Number of bracketed exposures for a guaranteed signal-to-noise ratio

A bracket is a sequence of exposures of one scene, taken with different durations. In each exposure a pixel measures the flux to a prescribed relative precision within a window that is bounded below by noise and above by the full well. This section derives the width of that window, the smallest number of exposures whose windows cover a given range of flux, and a set of durations that attains this number.

1. Premises and conventions

Charge is counted in electrons, so that the signal, the full well and the read noise are pure numbers. The flux Φ is the mean number of photoelectrons that a pixel collects per unit time. The symbols E[X] and Var X denote the mean and the variance of a random variable X, and ⌈x⌉ is the smallest integer not less than x.

(P1) Scene. The flux of each pixel is constant during the bracket. It may take any value in the closed interval from Φ_min to Φ_max, with 0 < Φ_min < Φ_max. The flux range is D = Φ_max/Φ_min, so D > 1.

(P2) Collection. In an exposure of duration t the number K of photoelectrons is Poisson distributed with mean N = Φt. The model contains no dark current and no background charge.

(P3) Readout. The reading is Y = K + ε. The read error ε is independent of K, has mean zero and has a standard deviation r, the read noise, that depends on neither Φ nor t. Readings of different exposures are independent.

(P4) Saturation. An exposure is called usable at the flux Φ if its mean signal satisfies N ≤ W, where W is the full well. A usable exposure is treated as linear and unclipped, as in (P3). An exposure with N > W is discarded at that flux.

(P5) Bracket. The bracket consists of n exposures with durations t₁ ≤ t₂ ≤ … ≤ tₙ. The durations are the same for all pixels and may be given any positive values.

(P6) Guarantee. The bracket guarantees the ratio s > 0 if, for every flux in the interval of (P1), at least one usable exposure has by itself a signal-to-noise ratio of s or better.

Sections 2 to 5 rest on these six premises. Section 6 relaxes (P6) by allowing readings to be combined, and Section 7 tightens (P4) by reserving room for fluctuations below the full well.

2. Signal-to-noise ratio of one exposure

The Poisson probability of the count m is e^(−N) N^m/m!. In the sums for E[K] and E[K(K − 1)] the factors m and m(m − 1) cancel against the factorial, and a shift of the index leaves the exponential series. Hence E[K] = N and E[K(K − 1)] = N², and

Var K = N² + N − N² = N.

The read error has mean zero, and the variances of independent terms add, so that

E[Y] = N,   Var Y = N + r².   (1)

The quotient Y/t is therefore an unbiased estimate of Φ, with variance (N + r²)/t². Its signal-to-noise ratio is defined as its mean divided by its standard deviation. The duration cancels from this quotient, which leaves

S(N) = N/√(N + r²).   (2)

A guarantee S ≥ s thus means that the standard deviation of the estimated flux is at most the fraction 1/s of the flux. Differentiation of (2) gives

dS/dN = (N + 2r²)/[2(N + r²)^(3/2)],   (3)

which is positive for N > 0. Moreover S tends to zero as N → 0 and grows without bound as N → ∞. There is consequently a unique signal N_s > 0 at which S = s, and the condition S(N) ≥ s is equivalent to N ≥ N_s.

To find this threshold, square the equation S(N_s) = s and multiply by N_s + r²:

N_s² − s²N_s − s²r² = 0.   (4)

The roots are [s² ± √(s⁴ + 4s²r²)]/2. Their product is −s²r² ≤ 0 and their sum is s² > 0, so one root is positive and the other is not. Taking the positive root and extracting s² from the radical gives

N_s = (s²/2)[1 + √(1 + 4r²/s²)].   (5)

The radical is at least 1, so N_s ≥ s², with equality for r = 0. Division of (4) by N_s gives N_s = s² + s²r²/N_s, and the last term is at most r² because N_s ≥ s². Together these statements give

s² ≤ N_s ≤ s² + r².   (6)

Shot noise alone requires s² electrons, and read noise raises this requirement by at most r² electrons.

3. The flux window of one exposure

An exposure of duration t is usable and reaches the ratio s when N_s ≤ Φt ≤ W. It therefore serves the fluxes in the window

N_s/t ≤ Φ ≤ W/t.   (7)

The ratio of the upper to the lower end of the window is the flux span

R = W/N_s.   (8)

The duration has cancelled: a change of t moves both ends by the same factor and leaves the span unchanged.

If R < 1 the window is empty, and if R = 1 it is a single point. In both cases no finite number of windows covers an interval with D > 1. Since S is increasing, the condition R > 1 is equivalent to

s < S(W) = W/√(W + r²),   (9)

which says that the target lies below the ratio reached at full well. Condition (9) is taken to hold from here on.

4. A lower bound on the number of exposures

Introduce the logarithmic flux u = ln(Φ/Φ_min). The map from Φ to u is increasing and one to one, so a family of windows covers the flux interval when their images cover its image, and conversely. The scene occupies the interval 0 ≤ u ≤ ln D, of length ln D. By (7), exposure k serves the interval

ln[N_s/(Φ_min t_k)] ≤ u ≤ ln[W/(Φ_min t_k)],

whose length is ln(W/N_s) = ln R for every k.

By (P6), the union of these n intervals must contain the interval of the scene. The length of a union of intervals is at most the sum of their lengths, since an overlap is counted once in the union and more than once in the sum. It follows that

ln D ≤ n ln R,   or equivalently   D ≤ Rⁿ.   (10)

Because R > 1, the logarithm ln R is positive, and division by it preserves the inequality: n ≥ ln D/ln R. The number n is an integer, so it is at least ⌈ln D/ln R⌉. No assumption about the spacing of the durations has entered, and the bound holds for every bracket allowed by (P5).

5. A bracket that attains the bound

For a given n define the step q and the durations

q = D^(1/n),   t_k = (W/Φ_max) q^(k−1),   k = 1, …, n.   (11)

The shortest exposure then brings the brightest pixel to a mean signal W. Divide the flux interval into n bands, and assign to exposure k the band

Φ_max q^(−k) ≤ Φ ≤ Φ_max q^(−(k−1)).   (12)

Consecutive bands share an end point. The first band ends above at Φ_max, and the last ends below at Φ_max q^(−n) = Φ_min, so the bands cover the whole scene. Multiplying (12) by t_k gives the mean signal of exposure k within its own band:

W/q ≤ N ≤ W.   (13)

These limits are the same for all k. The upper limit shows that the exposure is usable throughout its band. The lower limit shows that it reaches the ratio s throughout its band if W/q ≥ N_s, that is, if q ≤ R. Taking logarithms turns q ≤ R into (ln D)/n ≤ ln R, which is condition (10) again. The necessary condition is therefore also sufficient, and under (P1) to (P6) and (9) the smallest number of exposures is

n_min = ⌈ln D/ln R⌉,   with R = W/N_s and N_s = (s²/2)[1 + √(1 + 4r²/s²)].   (14)

Multiplying D by R adds 1 to the argument of the ceiling function, so each further factor R in flux range costs one more exposure. By (6), the span is at most W/s². No reduction of the read noise can therefore bring the count below ⌈ln D/ln(W/s²)⌉.

When ln D/ln R is not an integer, the rounding in (14) leaves a reserve. The step q is then smaller than R, and neighbouring windows overlap by the flux factor R/q. The smallest signal in (13) then exceeds N_s. Writing N_q = W/q = W D^(−1/n) for this signal, the bracket (11) guarantees the ratio

s_n = S(N_q) = N_q/√(N_q + r²).   (15)

No bracket of n exposures guarantees more. Suppose that one guaranteed a ratio s′ > s_n. Since S is increasing, the threshold for s′ would exceed N_q, and the corresponding span R′ would be smaller than q. For R′ ≤ 1 no covering exists, by Section 3. For R′ > 1 one would have R′ⁿ < qⁿ = D, in contradiction with (10). The geometric sequence (11) thus maximises the guaranteed ratio at fixed n.

The reserve can also be expressed as a tolerance on the read noise. The condition s_n ≥ s reads N_q² ≥ s²(N_q + r²). Provided that N_q ≥ s², solving it for r gives

r ≤ r_max = √[N_q(N_q/s² − 1)].   (16)

6. Combining the readings

Premise (P6) credits each flux with one exposure. In this section the estimate is instead a weighted mean Σ w_k Y_k/t_k over all exposures that are usable at the given flux. The weights satisfy Σ w_k = 1, which makes the estimate unbiased. They may depend on Φ but not on the readings.

With N_k = Φt_k, the estimate from exposure k has the variance v_k = (N_k + r²)/t_k². By independence the weighted mean has the variance Σ w_k² v_k. The Cauchy–Schwarz inequality gives

1 = (Σ w_k)² ≤ (Σ w_k² v_k)(Σ 1/v_k),

with equality when w_k is proportional to 1/v_k. The least variance is therefore 1/(Σ 1/v_k), and the best combined ratio S_c satisfies

S_c² = Φ² Σ 1/v_k = Σ N_k²/(N_k + r²).   (17)

Let N_tot = Σ N_k be the total signal of the usable exposures. The function N/(N + r²) does not decrease with N, so N_k/(N_k + r²) ≤ N_tot/(N_tot + r²). Multiplying by N_k and summing gives

S_c² ≤ N_tot²/(N_tot + r²) = S(N_tot)².   (18)

A combined ratio of s or better thus requires N_tot ≥ N_s at every flux of the scene.

This requirement limits how fast the durations can grow. First remove any exposure that is saturated even at Φ_min, since it contributes at no flux. Such a removal lowers n, and the bound to be derived increases with n, so the bound also holds for the original bracket. Define

τ = W/Φ_max,   T_k = t₁ + … + t_k,   B_k = τ(1 + R)^(k−1).

The claim is that T_k ≤ B_k for every k. Some exposure must be usable at Φ_max, so t₁ ≤ τ, which is the claim for k = 1. Suppose that it holds for k, and distinguish two cases for the next duration t_(k+1).

If t_(k+1) ≤ τ, then t_(k+1) ≤ R B_k, because τ ≤ B_k and R > 1.

If t_(k+1) > τ, this exposure saturates above the flux W/t_(k+1), which is at least Φ_min and is less than Φ_max. At any higher flux the usable exposures are among the first k, so that ΦT_k ≥ N_tot ≥ N_s. Letting Φ decrease to W/t_(k+1) gives WT_k/t_(k+1) ≥ N_s, and hence t_(k+1) ≤ R T_k ≤ R B_k.

In both cases T_(k+1) ≤ (1 + R)B_k = B_(k+1), which completes the induction. At the faint end of the scene the requirement reads Φ_min T_n ≥ N_s. It follows that D ≤ Φ_max B_n/N_s, and since Φ_max τ = W,

D ≤ R(1 + R)^(n−1).   (19)

Comparison with (10) shows that combining the readings enlarges the range of n exposures by at most the factor (1 + 1/R)^(n−1). If D exceeds the right side of (19) evaluated at n = n_min − 1, no weighted mean saves an exposure, and (14) remains the minimum.

7. Room for fluctuations below the full well

Premise (P4) limits the mean signal, whereas the count K fluctuates and can reach W when N < W. To bound the probability of this event, restrict the usable mean to N ≤ M, with a ceiling M < W. For any λ > 0 the Poisson sum gives E[e^(λK)] = exp[N(e^λ − 1)]. Markov's inequality, applied to the positive variable e^(λK), then yields

P(K ≥ W) ≤ e^(−λW) E[e^(λK)] ≤ exp[M(e^λ − 1) − λW].

The last exponent is convex in λ, and its derivative Me^λ − W vanishes at λ = ln(W/M), which is positive. Inserting this value gives

P(K ≥ W) ≤ exp{−[W ln(W/M) − W + M]}.   (20)

In Sections 3 to 6 the quantity W enters as the upper limit on the usable mean. Their results therefore hold with M in place of W, provided that M > N_s. In particular the span becomes M/N_s, and the durations (11) shrink by the factor M/W. In each exposure that is used, the count K then reaches the full well with a probability bounded by (20).

8. Numerical illustration: imaging the solar corona

Consider a model corona imager with a full well of W = 80000 electrons and a required ratio s = 30. Assume a read noise of r = 10 electrons. For the model scene, assume a flux of Φ_max = 1.0 × 10⁷ electrons per second in the brightest pixel of the inner corona, and Φ_min = 100 electrons per second in the faintest pixel of the outer corona. The range is then D = 1.0 × 10⁵. The results below belong to this model.

The ratio at full well is S(W) = 283, so condition (9) is met. Equation (5) gives a threshold of N_s = 991 electrons, of which s² = 900 would be required by shot noise alone. The span of one exposure is R = 80.7, and

ln D/ln R = 11.51/4.391 = 2.62,

so that (14) gives n_min = 3 exposures.

The step in (11) is q = 46.4, and neighbouring windows overlap by the factor R/q = 1.74. The durations and their bands (12), with fluxes in electrons per second, are:

Exposure 1: t₁ = 8 ms, for fluxes from 2.15 × 10⁵ to 1.00 × 10⁷.
Exposure 2: t₂ = 371 ms, for fluxes from 4640 to 2.15 × 10⁵.
Exposure 3: t₃ = 17.2 s, for fluxes from 100 to 4640.

At the faint end of each band the mean signal is N_q = 1724 electrons, and by (15) the guaranteed ratio is 40.4. By (16), the same bracket meets the target for any read noise up to 39.7 electrons.

One exposure fewer does not suffice. By (15), the best bracket of that size guarantees a ratio of 13.5. By (19), even with combined readings it can hold the target over a range of at most 6600, which is less than D. With the read noise removed, ln D/ln(W/s²) = 2.57 still rounds up to the same n_min.

Applying (2) within each band (12) gives the ratio of the best usable exposure at every flux, plotted here for the brackets (11) of three and of two exposures, with W = 80000 and r = 10 electrons. Each curve rises to S(W) = 283 and drops where an exposure saturates and the next shorter one takes over. With three exposures the ratio never falls below 40.4, whereas with two it is only 13.5 at the faint end of each band, short of the required s = 30.

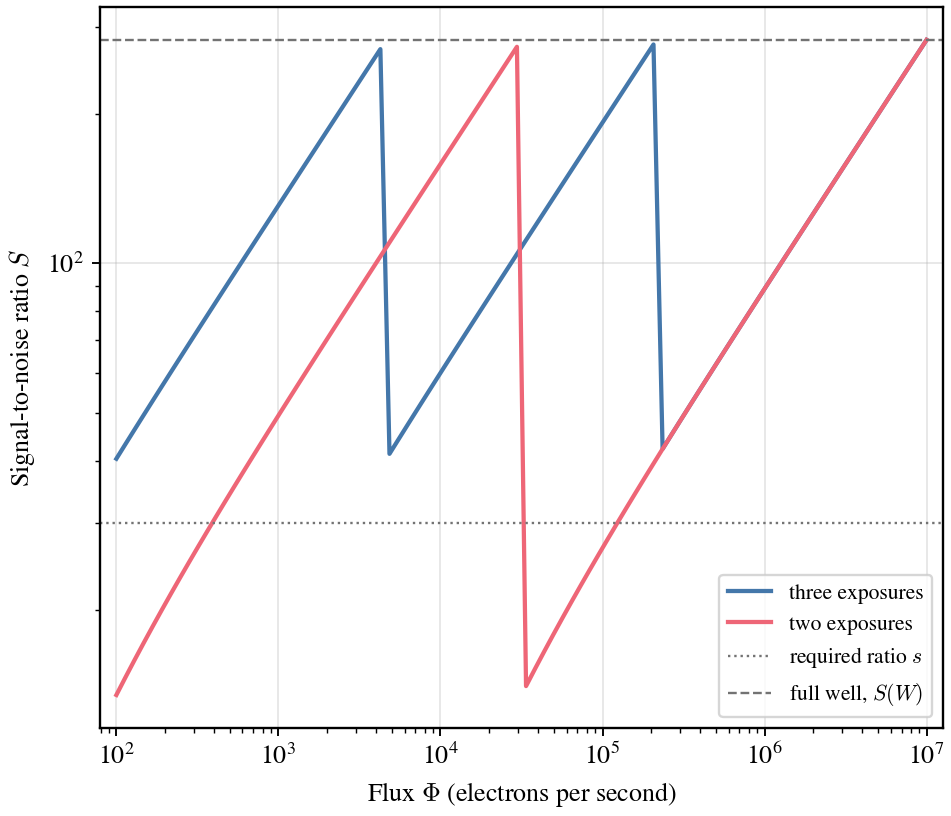

Finally, assume a ceiling M = 0.98 W on the mean signal and shorten the three durations in that proportion. By (20), the count K in an exposure that is used reaches the full well with a probability of at most 9.1 × 10⁻⁸. The span becomes 79.1, the quotient of logarithms becomes 2.63, and the guaranteed ratio becomes 39.9. A bracket of 3 exposures thus still holds every pixel of the model corona above the required ratio of 30.